# Invariance of spin-photon cooperativity under charge admixture

## 1. Premises and conventions

An electron in a double dot has orbital states $|-\rangle,|+\rangle$ and spin states $|{\downarrow}\rangle,|{\uparrow}\rangle$. Three product states enter:

- $|0\rangle=|-,\downarrow\rangle$, the ground state, at energy zero;
- $|u\rangle=|-,\uparrow\rangle$, the bare spin excitation, at $\hbar\omega_u$;
- $|e\rangle=|+,\downarrow\rangle$, the bare charge excitation, at $\hbar\omega_c$, with $\Delta=\omega_c-\omega_u>0$.

Premises:

1. A magnetic gradient couples $|u\rangle$ and $|e\rangle$ with real strength $b>0$. Terms that change the total number of excitations are dropped (rotating-wave form).
2. One cavity mode $a$ of frequency $\omega_r$ couples to the charge transition $|0\rangle\leftrightarrow|e\rangle$ with real strength $g_c>0$. It has no direct coupling to the spin.
3. The charge decays by $|e\rangle\to|0\rangle$ at the rate $\gamma_c$ into a zero-temperature Markovian bath. The jump operator is $L=\sqrt{\gamma_c}\,|0\rangle\langle e|$. The charge has no pure dephasing.
4. $g_c$, $\gamma_c$ and the photon loss rate $\kappa$ have the same values at the spin frequency and at the charge frequency.
5. The cavity probe is weak: equations are kept to first order in its amplitude.

The Hamiltonian is

$$\frac{H}{\hbar}=\omega_u|u\rangle\langle u|+\omega_c|e\rangle\langle e|+b\big(|u\rangle\langle e|+|e\rangle\langle u|\big)+\omega_r a^\dagger a+g_c\big(a^\dagger|0\rangle\langle e|+a|e\rangle\langle 0|\big).$$

All rates and frequencies are angular, in s$^{-1}$. The rate $\kappa$ refers to photon number, so the field damps at $\kappa/2$. The rate $\gamma$ of a transition is twice the damping rate of its coherence; for pure decay to the ground state it equals the population decay rate. The cooperativity is defined as

$$C=\frac{g^2}{\kappa\gamma}.$$

A definition with an additional constant factor leaves every ratio of cooperativities below unchanged.

## 2. Dressed spin state and admixture

In the basis $(|u\rangle,|e\rangle)$ the dot Hamiltonian is

$$M=\begin{pmatrix}\omega_u&b\\ b&\omega_c\end{pmatrix}.$$

Let $S=\sqrt{\Delta^2+4b^2}$. The eigenvalues are $\tfrac12(\omega_u+\omega_c\pm S)$. The lower one is the dressed spin frequency,

$$\omega_s=\omega_u-q,\qquad q=\frac{S-\Delta}{2}>0.$$

Two relations follow from the definition of $q$:

$$\omega_c-\omega_s=\Delta+q,\qquad q(\Delta+q)=\frac{(S-\Delta)(S+\Delta)}{4}=b^2 .$$

Write the lower eigenvector as $|s\rangle=\cos\theta\,|u\rangle-\sin\theta\,|e\rangle$. The first row of the eigenvalue equation gives $-b\sin\theta=-q\cos\theta$, hence $\tan\theta=q/b$. The charge probability in $|s\rangle$ is

$$p=\sin^2\theta=\frac{q^2}{q^2+b^2}=\frac{q}{2q+\Delta}=\frac12\left(1-\frac{\Delta}{S}\right).$$

The third form uses $b^2=q(\Delta+q)$, and the last uses $2q+\Delta=S$. Since $\Delta>0$, $p<\tfrac12$. For $b\ll\Delta$, expansion gives $p\simeq b^2/\Delta^2$. A further ratio is needed in Section 6:

$$\frac{b^2}{q^2}=\cot^2\theta=\frac{1-p}{p}.$$

## 3. Coupling and relaxation of the dressed spin

**Coupling.** The photon-emission term contains $|0\rangle\langle e|$. Its matrix element between $|s\rangle$ and $|0\rangle$ is

$$g_c\langle e|s\rangle=-\sqrt p\,g_c .$$

The sign is removed by redefining the phase of $|s\rangle$. Therefore

$$g_s=\sqrt p\,g_c .$$

**Relaxation.** The jump rate out of $|s\rangle$ is

$$\gamma_s=\langle s|L^\dagger L|s\rangle=\gamma_c|\langle e|s\rangle|^2=p\,\gamma_c .$$

For this to be the decay rate of the dressed transition, damping must not mix the two dressed states appreciably: $\gamma_c\ll S$. The damped eigenvalue shows this. Replace $\omega_c$ by $\omega_c-i\gamma_c/2$ in $M$. The first-order change of the lower eigenvalue is

$$\delta\omega_s=-\frac{i\gamma_c}{2}|\langle e|s\rangle|^2=-\frac{i}{2}p\gamma_c ,$$

so the coherence damps at $p\gamma_c/2$, in agreement with $\gamma_s=p\gamma_c$.

Cavity and bath act through the same operator $|0\rangle\langle e|$. The coupling takes one factor of its amplitude $\langle e|s\rangle$; the decay rate takes the squared modulus.

## 4. Cancellation of the admixture

Let $C_c=g_c^2/(\kappa\gamma_c)$ be the cooperativity of the bare charge transition, with the cavity tuned to it. For the dressed spin, with the cavity tuned to $\omega_s$,

$$C_s=\frac{g_s^2}{\kappa\gamma_s}=\frac{p\,g_c^2}{\kappa\,p\,\gamma_c}=\frac{g_c^2}{\kappa\gamma_c}=C_c .$$

The separate ratios do change:

$$\frac{g_s}{\kappa}=\sqrt p\,\frac{g_c}{\kappa},\qquad \frac{g_s}{\gamma_s}=\frac{1}{\sqrt p}\,\frac{g_c}{\gamma_c}.$$

Reducing $p$ slows the exchange relative to photon loss and lengthens the spin lifetime relative to the exchange time. The product of the two ratios is $C_s$, and the factors $\sqrt p$ and $1/\sqrt p$ cancel in it.

## 5. Cavity response without eliminating the upper dressed state

The same invariance follows from the steady state of the complete linear equations. Let $\alpha=\langle a\rangle$, $E=\langle|0\rangle\langle e|\rangle$ and $U=\langle|0\rangle\langle u|\rangle$. A drive of amplitude $\eta$ and frequency $\omega$ acts on the cavity. To first order in $\eta$, the ground-state population is 1. In the frame rotating at $\omega$,

$$\dot\alpha=-\left[\frac{\kappa}{2}+i(\omega_r-\omega)\right]\alpha-ig_cE+\eta,$$

$$\dot E=-\left[\frac{\gamma_c}{2}+i(\omega_c-\omega)\right]E-ibU-ig_c\alpha,$$

$$\dot U=-\left[\frac{\gamma_u}{2}+i(\omega_u-\omega)\right]U-ibE .$$

The rate $\gamma_u$ is an intrinsic broadening of the bare spin; premises 1–5 correspond to $\gamma_u=0$. In the steady state the third equation gives

$$U=-\frac{ib\,E}{\gamma_u/2+i(\omega_u-\omega)} .$$

Insertion into the second gives $D(\omega)E=-ig_c\alpha$, with

$$D(\omega)=\frac{\gamma_c}{2}+i(\omega_c-\omega)+\frac{b^2}{\gamma_u/2+i(\omega_u-\omega)} .$$

Set $\omega_r=\omega$. The first equation then gives

$$\alpha\left(\frac{\kappa}{2}+\frac{g_c^2}{D}\right)=\eta .$$

The empty cavity has $\alpha_0=2\eta/\kappa$, so

$$\frac{\alpha}{\alpha_0}=\frac{1}{1+2g_c^2/(\kappa D)} .$$

For the bare charge, $b=0$ and $\omega=\omega_c$, hence $D=\gamma_c/2$ and $\alpha/\alpha_0=1/(1+4C_c)$.

For the dressed spin, take $\omega=\omega_s$ and $\gamma_u=0$. With $\omega_c-\omega_s=\Delta+q$, $\omega_u-\omega_s=q$ and $b^2=q(\Delta+q)$,

$$D(\omega_s)=\frac{\gamma_c}{2}+i(\Delta+q)+\frac{q(\Delta+q)}{iq}=\frac{\gamma_c}{2}.$$

The resonant cavity field is therefore the same function of $C_c$ for every $b>0$. This step uses neither small $p$ nor $\gamma_c\ll S$.

## 6. Intrinsic spin broadening

Now let $\gamma_u>0$. The spin term in $D(\omega_s)$ is

$$\frac{b^2}{\gamma_u/2+iq}=\frac{b^2}{iq}+\frac{b^2}{q^2}\frac{\gamma_u}{2}+O(\gamma_u^2),$$

an expansion for $\gamma_u\ll 2q$. The first term cancels $i(\Delta+q)$ as before. With $b^2/q^2=(1-p)/p$,

$$D(\omega_s)\simeq\frac12\left[\gamma_c+\frac{1-p}{p}\gamma_u\right]=\frac{p\gamma_c+\gamma_0}{2p},\qquad \gamma_0=(1-p)\gamma_u .$$

Here $\gamma_0$ is the intrinsic broadening carried by the dressed transition: the bare rate times the spin weight $1-p$. For $p\ll1$ it reduces to $\gamma_u$. Substitution gives

$$\frac{2g_c^2}{\kappa D}=\frac{4p\,g_c^2}{\kappa(p\gamma_c+\gamma_0)}=4C_s ,$$

and thus

$$\boxed{\;C_s=\frac{g_s^2}{\kappa(\gamma_s+\gamma_0)}=\frac{C_c}{1+\gamma_0/(p\gamma_c)}\;}$$

Write $f=C_s/C_c$. With $\gamma_0=(1-p)\gamma_u$,

$$f=\frac{p\gamma_c}{p\gamma_c+(1-p)\gamma_u},\qquad \frac{df}{dp}=\frac{\gamma_c\gamma_u}{[p\gamma_c+(1-p)\gamma_u]^2}>0 .$$

At fixed $\gamma_u>0$, more admixture raises the cooperativity towards $C_c$. As $p\to0$, $f$ tends to zero as $p\gamma_c/\gamma_u$. Half of $C_c$ is reached when charge-induced relaxation equals the intrinsic broadening, $p\gamma_c=\gamma_0$, which gives

$$p_{1/2}=\frac{\gamma_u}{\gamma_u+\gamma_c}.$$

The gradient coupling for a chosen $p$ follows from $\tan2\theta=2b/\Delta$:

$$b=\Delta\,\frac{\sqrt{p(1-p)}}{1-2p}.$$

## 7. Nuclear broadening as an effective rate

Premises for the nuclear field: it is frozen during one decay of the coherence, it shifts the spin splitting by a Gaussian random angular frequency $\nu$ of mean zero and standard deviation $\sigma$, and this shift is the same in both orbitals.

Relative to $|0\rangle$, the field shifts $|u\rangle$ by $\nu$ and leaves $|e\rangle$ unshifted, since $|0\rangle$ and $|e\rangle$ have the same spin. To first order in $\nu$, the dressed frequency shifts by

$$\delta\omega_s=\nu|\langle u|s\rangle|^2=(1-p)\nu .$$

The Gaussian average of the phase factor is

$$\left\langle e^{-i(1-p)\nu t}\right\rangle=\exp\left[-\tfrac12(1-p)^2\sigma^2t^2\right].$$

It falls to $1/e$ at

$$T=\frac{\sqrt2}{(1-p)\sigma}.$$

The effective rate is defined by an exponential coherence $e^{-\gamma_0t/2}$ with the same $1/e$ time:

$$\gamma_0=\frac2T=\sqrt2\,(1-p)\sigma .$$

This has the form $\gamma_0=(1-p)\gamma_u$ with $\gamma_u=\sqrt2\,\sigma$. The replacement matches one time of the decay, not its shape. The cooperativity below is the one defined with this effective rate.

## 8. Numerical illustration: model dot in natural silicon

All input values are assumed parameters of the model:

| Assumed parameter | Value in s$^{-1}$ |
|---|---|
| charge-photon coupling $g_c$ | 2.5 × 10⁸ |
| photon loss rate $\kappa$ | 10⁷ |
| charge decay rate $\gamma_c$ | 6 × 10⁷ |
| bare detuning $\Delta$ | 2.5 × 10¹⁰ |
| gradient coupling $b$ | 2.5 × 10⁹ |
| nuclear standard deviation $\sigma$ | 1.2 × 10⁶ |

**Admixture.** The formula of Section 2 gives $p=$ 0.00971.

**Dressed coupling and relaxation.** $g_s=\sqrt p\,g_c=$ 2.46 × 10⁷ s$^{-1}$ and $\gamma_s=p\gamma_c=$ 5.83 × 10⁵ s$^{-1}$.

**Nuclear broadening.** The $1/e$ time is $T=$ 1.19 × 10⁻⁶ s, which gives $\gamma_0=2/T=$ 1.68 × 10⁶ s$^{-1}$.

**Cooperativity.** The charge value is $C_c=$ 104. Without nuclear broadening the dressed spin has the same value. With it, the factor is

$$f=\frac{1}{1+\gamma_0/(p\gamma_c)},$$

equal to 0.257, and $C_s=fC_c=$ 26.8.

**Check of the expansions.** The small parameters are $\gamma_c/S=$ 0.0024 and $\gamma_u/(2q)=$ 0.0034. Solving the three steady-state equations of Section 5 with $\gamma_u=\sqrt2\,\sigma$ gives $|\alpha/\alpha_0|=$ 0.00924. The expression $1/(1+4C_s)$ gives 0.00924.

**Admixture for half the charge cooperativity.** $p_{1/2}=$ 0.0275, reached at the same $\Delta$ with $b=$ 4.33 × 10⁹ s$^{-1}$. In this model, the ratio $\gamma_u/\gamma_c$ sets the admixture $p_{1/2}$, while $C_c$ itself is fixed by $g_c$, $\kappa$ and $\gamma_c$.

The plot below shows $C_s$ against the admixture $p$ for the tabulated $\sigma$ and for a value ten times smaller, with $g_c$, $\kappa$ and $\gamma_c$ held at their values in the table. Without nuclear broadening the cooperativity stays at $C_c=$ 104 for every $p$; with it, $C_s$ falls at small admixture and rises towards $C_c$ as $p$ grows. The smaller $\sigma$ moves this rise to smaller $p$ and leaves the upper limit unchanged.

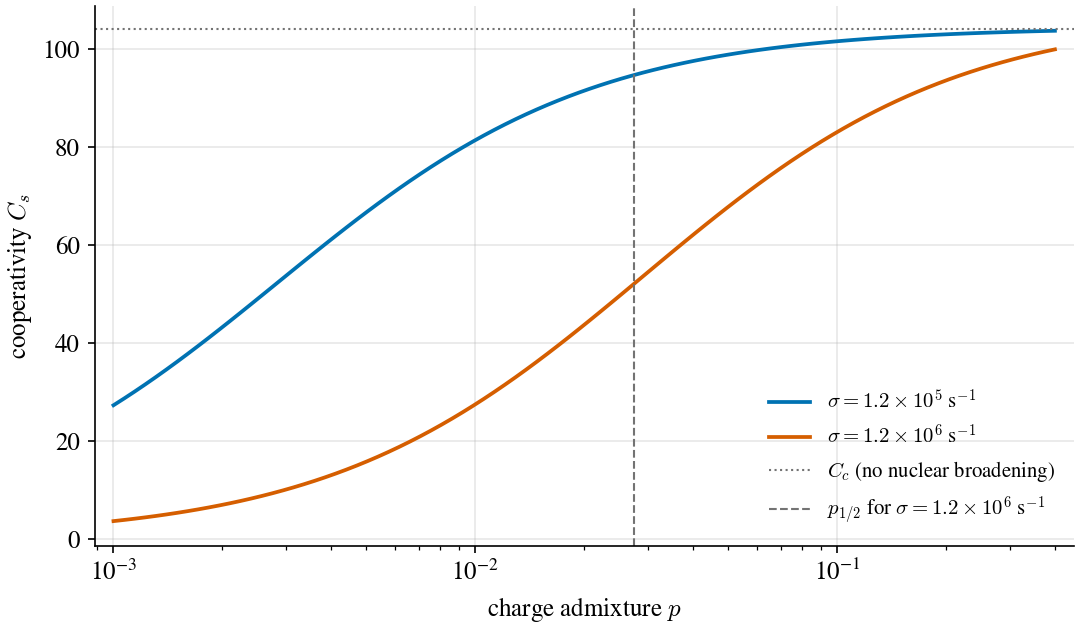

